## Reciprocity and the inversion symmetry of the zero-order pupil

### Premises and conventions

Fields vary as $e^{-i\omega t}$, the vacuum wavenumber is $k_0=2\pi/\lambda$, and the $z$ axis points from the substrate into the ambient. Dot products involve no complex conjugation. With $\mathbf h=Z_0\mathbf H$, where $Z_0$ is the vacuum impedance, the source-free Maxwell equations read

$$\nabla\times\mathbf E=ik_0\,\mu\,\mathbf h,\qquad \nabla\times\mathbf h=-ik_0\,\varepsilon\,\mathbf E. \tag{1}$$

The derivation uses four premises.

1. The stack fills $-L<z<0$. Its materials are linear, local, time-independent and reciprocal: $\varepsilon=\varepsilon^{T}$ and $\mu=\mu^{T}$ at every point. These relative tensors may be complex and anisotropic.
2. All layers are periodic on one common two-dimensional lattice, with reciprocal vectors $\mathbf G$. No symmetry of the cell is required, so layers may be displaced against each other (overlay) and holes may be tilted.
3. The ambient is vacuum. The substrate is homogeneous, isotropic and nonmagnetic, with permittivity $\varepsilon_b$ and $\operatorname{Im}\varepsilon_b\ge0$. No light arrives from below.
4. No diffraction order has a zero normal wavenumber in either half-space, and each incident wave produces a unique field of locally finite energy.

A plane wave incident at polar angle $0<\theta<\pi/2$ and azimuth $\phi$ has the in-plane wavevector $\mathbf k=k_0\sin\theta\,\hat{\mathbf k}$, with $\hat{\mathbf k}=(\cos\phi,\sin\phi,0)$. The specular, or zero, order has the same $\mathbf k$, which therefore labels a point of the pupil. Pupil inversion, $\mathbf k\to-\mathbf k$, means $\phi\to\phi+\pi$ at fixed $\theta$. The polarization unit vectors are

$$\hat{\mathbf s}=\hat{\mathbf z}\times\hat{\mathbf k},\qquad \hat{\mathbf p}_{\pm}=\cos\theta\,\hat{\mathbf k}\mp\sin\theta\,\hat{\mathbf z}, \tag{2}$$

with the upper sign for the reflected wave and the lower sign for the incident wave. The Jones matrix $r$ maps the incident amplitudes $a=(a_p,a_s)^T$ onto the specular amplitudes $b=(b_p,b_s)^T$ at $z=0$:

$$b=r(\mathbf k)\,a,\qquad r=\begin{pmatrix}r_{pp}&r_{ps}\\ r_{sp}&r_{ss}\end{pmatrix}. \tag{3}$$

The first index is thus the outgoing polarization. Both waves travel in vacuum at the same angle to the normal, so the reflectances are $R_{ij}=|r_{ij}|^2$.

### A quantity that is independent of height

Let $(\mathbf E_1,\mathbf h_1)$ and $(\mathbf E_2,\mathbf h_2)$ be two solutions in the same structure, and set $\mathbf F=\mathbf E_1\times\mathbf h_2-\mathbf E_2\times\mathbf h_1$. The identity $\nabla\cdot(\mathbf E\times\mathbf h)=\mathbf h\cdot\nabla\times\mathbf E-\mathbf E\cdot\nabla\times\mathbf h$ and Eq. (1) give

$$\nabla\cdot\mathbf F=ik_0\left(\mathbf h_2\cdot\mu\mathbf h_1-\mathbf h_1\cdot\mu\mathbf h_2+\mathbf E_1\cdot\varepsilon\mathbf E_2-\mathbf E_2\cdot\varepsilon\mathbf E_1\right)=0. \tag{4}$$

The terms cancel in pairs because the tensors are symmetric. This is the Lorentz reciprocity theorem. At a material interface the normal component of $\mathbf F$ is built from tangential fields, which are continuous, so interfaces add no surface term.

Now let field 1 be excited at $\mathbf k$ and field 2 at $-\mathbf k$. By premises 2 and 4, a lattice translation $\boldsymbol\ell$ multiplies the first by $e^{i\mathbf k\cdot\boldsymbol\ell}$ and the second by $e^{-i\mathbf k\cdot\boldsymbol\ell}$. Hence $\mathbf F$ is periodic. Integrate Eq. (4) over one cell, of area $A_c$, between any two heights. The fluxes through opposite side walls cancel, and therefore

$$W=\frac1{A_c}\int_{\text{cell}}F_z\,dx\,dy=\frac1{A_c}\int_{\text{cell}}\left(\mathbf E_{1t}\cdot\mathbf g_2-\mathbf E_{2t}\cdot\mathbf g_1\right)dx\,dy \tag{5}$$

is independent of $z$. Here $t$ marks the in-plane part of a vector, and $\mathbf g=\mathbf h\times\hat{\mathbf z}$.

### Evaluation in the two half-spaces

In a homogeneous half-space of scalar permittivity $\varepsilon$, an order with in-plane wavevector $\mathbf q$ has the wavevector $\mathbf K=\mathbf q\pm\gamma\hat{\mathbf z}$. Here $\gamma=(k_0^2\varepsilon-q^2)^{1/2}$, with $\operatorname{Im}\gamma\ge0$ and $\gamma>0$ when it is real. The upper sign describes a wave that travels or decays upward. Transversality gives $E_z=\mp\mathbf q\cdot\mathbf E_t/\gamma$, and $\mathbf h=\mathbf K\times\mathbf E/k_0$ then gives

$$\mathbf g=\frac{\pm\gamma\mathbf E_t-\mathbf qE_z}{k_0}=\pm Y(\mathbf q)\,\mathbf E_t,\qquad Y(\mathbf q)=\frac1{k_0}\left(\gamma\,\mathbb 1+\frac{\mathbf q\mathbf q^T}{\gamma}\right). \tag{6}$$

The admittance matrix $Y$ is symmetric and even in $\mathbf q$. With $\boldsymbol\rho=(x,y)$, field 1 is a sum over $\mathbf q=\mathbf k+\mathbf G$ of upward and downward waves:

$$\mathbf E_{1t}=\sum_{\mathbf q}\left(\mathbf u_1e^{i\gamma z}+\mathbf d_1e^{-i\gamma z}\right)e^{i\mathbf q\cdot\boldsymbol\rho},\qquad \mathbf g_1=\sum_{\mathbf q}Y\left(\mathbf u_1e^{i\gamma z}-\mathbf d_1e^{-i\gamma z}\right)e^{i\mathbf q\cdot\boldsymbol\rho}.$$

Field 2 has the same form, with wavevectors $-\mathbf q$. The cell average in Eq. (5) pairs order $\mathbf q$ of field 1 with order $-\mathbf q$ of field 2, and the two share $\gamma$ and $Y$. The terms in $e^{2i\gamma z}$ have the coefficient $\mathbf u_1\cdot Y\mathbf u_2-\mathbf u_2\cdot Y\mathbf u_1$, which vanishes because $Y$ is symmetric. The terms in $e^{-2i\gamma z}$ vanish likewise. The mixed terms add up to

$$W=2\sum_{\mathbf q}\left[\mathbf d_1(\mathbf q)\cdot Y\mathbf u_2(-\mathbf q)-\mathbf u_1(\mathbf q)\cdot Y\mathbf d_2(-\mathbf q)\right]. \tag{7}$$

In the substrate all upward amplitudes are zero, so $W=0$. In the ambient the downward waves are the two incident waves, which belong to $\mathbf G=0$. Every other order, propagating or evanescent, lacks a downward partner and drops out of Eq. (7). Since $W$ has the same value in both half-spaces,

$$\mathbf d_1(\mathbf k)\cdot Y\mathbf u_2(-\mathbf k)=\mathbf u_1(\mathbf k)\cdot Y\mathbf d_2(-\mathbf k). \tag{8}$$

### The transposition law

For the zero order in vacuum $\gamma=k_0\cos\theta$, so in the axes $(\hat{\mathbf k},\hat{\mathbf s})$ the admittance is $Y_0=\operatorname{diag}(1/\cos\theta,\cos\theta)$. By Eq. (2), the tangential fields of solution 1 are $\mathbf d_1=Ca_1$ and $\mathbf u_1=Cb_1$, with $C=\operatorname{diag}(\cos\theta,1)$. Both $\hat{\mathbf k}$ and $\hat{\mathbf s}$ reverse at $-\mathbf k$, so in the same axes $\mathbf d_2=-Ca_2$ and $\mathbf u_2=-Cb_2$.

Because $C^TY_0C=\cos\theta\,\mathbb 1$, Eq. (8) reduces to $a_1^Tb_2=b_1^Ta_2$. Inserting Eq. (3) turns this into $a_1^T\,r(-\mathbf k)\,a_2=a_1^T\,r(\mathbf k)^T a_2$. The incident amplitudes are arbitrary, and therefore

$$\boxed{\,r(-\mathbf k)=r(\mathbf k)^T\,} \tag{9}$$

The diagonal elements give

$$R_{pp}(\mathbf k)=R_{pp}(-\mathbf k),\qquad R_{ss}(\mathbf k)=R_{ss}(-\mathbf k). \tag{10}$$

Under premises 1–4 the copolar zero-order pupils are inversion symmetric, whatever the overlay, tilt or absorption. The off-diagonal elements give $r_{ps}(-\mathbf k)=r_{sp}(\mathbf k)$, so the cross-polar asymmetry is

$$\Delta(\mathbf k)\equiv|r_{ps}(\mathbf k)|^2-|r_{ps}(-\mathbf k)|^2=|r_{ps}(\mathbf k)|^2-|r_{sp}(\mathbf k)|^2. \tag{11}$$

Comparing opposite pupil points in one cross-polar channel is equivalent to comparing the two channels at one point. The asymmetry of $R_{sp}$ is $-\Delta$. The reflectance for unpolarized light without an analyzer, $\tfrac12\sum_{ij}R_{ij}$, is consequently inversion symmetric too.

### Polarizer settings, overlay and tilt

Define $\sigma=(r_{ps}+r_{sp})/2$ and $\eta=(r_{ps}-r_{sp})/2$ at $\mathbf k$. By Eq. (9), inversion preserves $r_{pp}$, $r_{ss}$ and $\sigma$ and reverses $\eta$. Let a linear polarizer and a linear analyzer select the Jones vectors $(\cos\chi_P,\sin\chi_P)^T$ and $(\cos\chi_A,\sin\chi_A)^T$. The detected amplitude at $\pm\mathbf k$ is $m\pm\eta\sin(\chi_P-\chi_A)$, where

$$m=r_{pp}\cos\chi_A\cos\chi_P+r_{ss}\sin\chi_A\sin\chi_P+\sigma\sin(\chi_P+\chi_A).$$

The detected fractions $I$ of the incident power then differ by

$$I(\mathbf k)-I(-\mathbf k)=4\sin(\chi_P-\chi_A)\operatorname{Re}(\eta^*m). \tag{12}$$

This difference vanishes for $\chi_P=\chi_A$, and for every setting it requires a nonzero cross-polar amplitude $\eta$. With $\chi_A=0$, the choice $\chi_P=\pi/2$ gives $\Delta$, and the choice $\chi_P=\pi/4$ gives a mixed asymmetry $D$:

$$\Delta=4\operatorname{Re}(\eta^*\sigma),\qquad D=2\operatorname{Re}\left[\eta^*(r_{pp}+\sigma)\right]. \tag{13}$$

Suppose further that the structure depends on a parameter $\tau$, and that a half-turn about $z$ converts the structure $\tau$ into the structure $-\tau$. This holds for the overlay between two gratings that are each symmetric under a half-turn, and for the tilt of a lattice of circular holes with one hole per cell. The half-turn carries the basis (2) at $\mathbf k$ into the basis at $-\mathbf k$, so

$$r(\mathbf k;-\tau)=r(-\mathbf k;\tau)=r(\mathbf k;\tau)^T. \tag{14}$$

Thus $r_{pp}$, $r_{ss}$ and $\sigma$ are even in $\tau$, while $\eta$, $\Delta$ and $D$ are odd. The copolar reflectances cannot reveal the sign of $\tau$, and if they are differentiable their slope at $\tau=0$ is zero.

### Illustration: tilted channel holes in a 3D NAND stack

Consider a model memory stack whose parameters are all assumed. Its depth is $L$ = 5000 nm. The alternating layers are represented by one nonmagnetic host of index $n_h$ = 1.7, and empty channel holes take up a volume fraction $f$ = 0.3. The holes are tilted toward $x$ by $\beta$ = 2°. The substrate has the complex index $\sqrt{\varepsilon_b}$ = 3.7 + 0.01i.

The model treats the perforated stack as a homogeneous uniaxial layer whose optic axis $\hat{\mathbf n}$ follows the holes. With $\varepsilon_h=n_h^2$, its principal permittivities are defined by the volume average along the holes and by the Maxwell Garnett rule for cylinders across them:

$$\varepsilon=\varepsilon_\perp\mathbb 1+(\varepsilon_\parallel-\varepsilon_\perp)\,\hat{\mathbf n}\hat{\mathbf n}^T,\qquad \varepsilon_\parallel=f+(1-f)\varepsilon_h,\qquad \varepsilon_\perp=\varepsilon_h\frac{1+f+(1-f)\varepsilon_h}{1-f+(1+f)\varepsilon_h}.$$

This gives $\varepsilon_\parallel$ = 2.323 and $\varepsilon_\perp$ = 2.155. The tensor is symmetric and a homogeneous layer is periodic on any lattice, so Eq. (9) applies.

From here on, the indices 1, 2, 3 denote components along $\hat{\mathbf k},\hat{\mathbf s},\hat{\mathbf z}$, so that $\hat{\mathbf n}=(\sin\beta\cos\phi,\,-\sin\beta\sin\phi,\,\cos\beta)$. Put $\xi=\sin\theta$ and let a prime mean $d/d(k_0z)$. The normal components of Eq. (1) are $h_3=\xi E_2$ and $(\varepsilon\mathbf E)_3=-\xi g_1$. The tangential components are

$$E_1'=i(g_1+\xi E_3),\quad E_2'=ig_2,\quad g_1'=i(\varepsilon\mathbf E)_1,\quad g_2'=i\left[(\varepsilon\mathbf E)_2-\xi^2E_2\right].$$

Eliminating $E_3$ gives $\Psi'=iM\Psi$ for $\Psi=(E_1,E_2,g_1,g_2)^T$, with

$$M=\begin{pmatrix}0&0&1&0\\0&0&0&1\\ \varepsilon_{11}&\varepsilon_{12}&0&0\\ \varepsilon_{21}&\varepsilon_{22}-\xi^2&0&0\end{pmatrix}-\frac1{\varepsilon_{33}}\begin{pmatrix}\xi\\0\\ \varepsilon_{13}\\ \varepsilon_{23}\end{pmatrix}\begin{pmatrix}\varepsilon_{31}&\varepsilon_{32}&\xi&0\end{pmatrix}.$$

At $z=-L$ the wave is downward, with some tangential field $\mathbf e$. Equation (6) gives $\mathbf g=-Y_b\mathbf e$ there, where $Y_b=\operatorname{diag}(\varepsilon_b/w,\,w)$ and $w=(\varepsilon_b-\xi^2)^{1/2}$. Propagation to $z=0$ yields $\mathbf u+\mathbf d=P\mathbf e$ and $Y_0(\mathbf u-\mathbf d)=Q\mathbf e$, with $2\times2$ matrices $P$ and $Q$. Eliminating $\mathbf e$ gives the Jones matrix:

$$\begin{pmatrix}P\\Q\end{pmatrix}=e^{ik_0LM}\begin{pmatrix}\mathbb 1\\-Y_b\end{pmatrix},\qquad r=C^{-1}\left(P+Y_0^{-1}Q\right)\left(P-Y_0^{-1}Q\right)^{-1}C. \tag{15}$$

Take $\lambda$ = 800 nm, $\theta$ = 45° and $\phi$ = 45°. Evaluating Eq. (15) separately at $\phi$ and at $\phi+\pi$ gives the model's reflectances:

| Reflectance | at $\mathbf k$ | at $-\mathbf k$ |
|---|---|---|
| $R_{pp}$ | 0.156031 | 0.156031 |
| $R_{ss}$ | 0.439359 | 0.439359 |
| $R_{ps}$ | 3.008 × 10⁻⁵ | 3.646 × 10⁻⁵ |
| $R_{sp}$ | 3.646 × 10⁻⁵ | 3.008 × 10⁻⁵ |

The copolar entries agree and the cross-polar entries change places, as Eqs. (10) and (11) require. The asymmetries are $\Delta$ = −6.38 × 10⁻⁶ and $D$ = 0.00448. By Eq. (14), the last column also describes the opposite tilt at $+\mathbf k$.

Every lobe of $\Delta$ has a partner of equal size and opposite sign half a turn away, as the plot of $\Delta=R_{ps}-R_{sp}$ against the azimuth $\phi$ shows for $\lambda$ = 800 nm, $\theta$ = 45° and $\beta$ = 2°. The two vertical lines mark the pupil points of the table, and the sign reversal between them holds around the whole ring, as Eq. (11) requires.

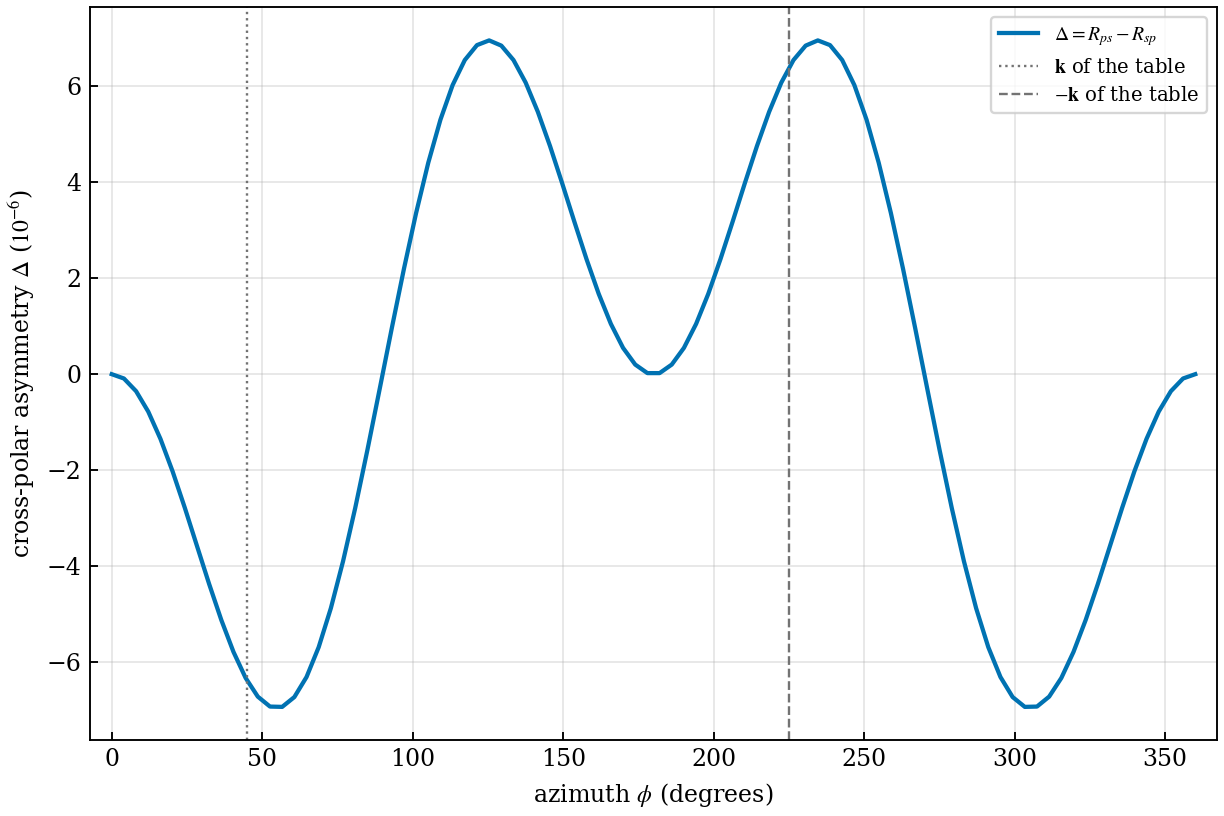

The dependence on tilt follows from parity. At $\beta=0$ the tensor $\varepsilon$ is diagonal, $M$ does not couple $(E_1,g_1)$ to $(E_2,g_2)$, and $\sigma=\eta=0$. Since Eq. (15) is smooth in $\beta$, the even amplitude $\sigma$ is $O(\beta^2)$ and the odd amplitude $\eta$ is $O(\beta)$. Equation (13) then gives $\Delta=O(\beta^3)$ and $D=O(\beta)$ for this model. Halving the tilt divides $\Delta$ by 7.99 and $D$ by 1.99. Reversing the tilt reverses both asymmetries and leaves $R_{pp}$ and $R_{ss}$ unchanged.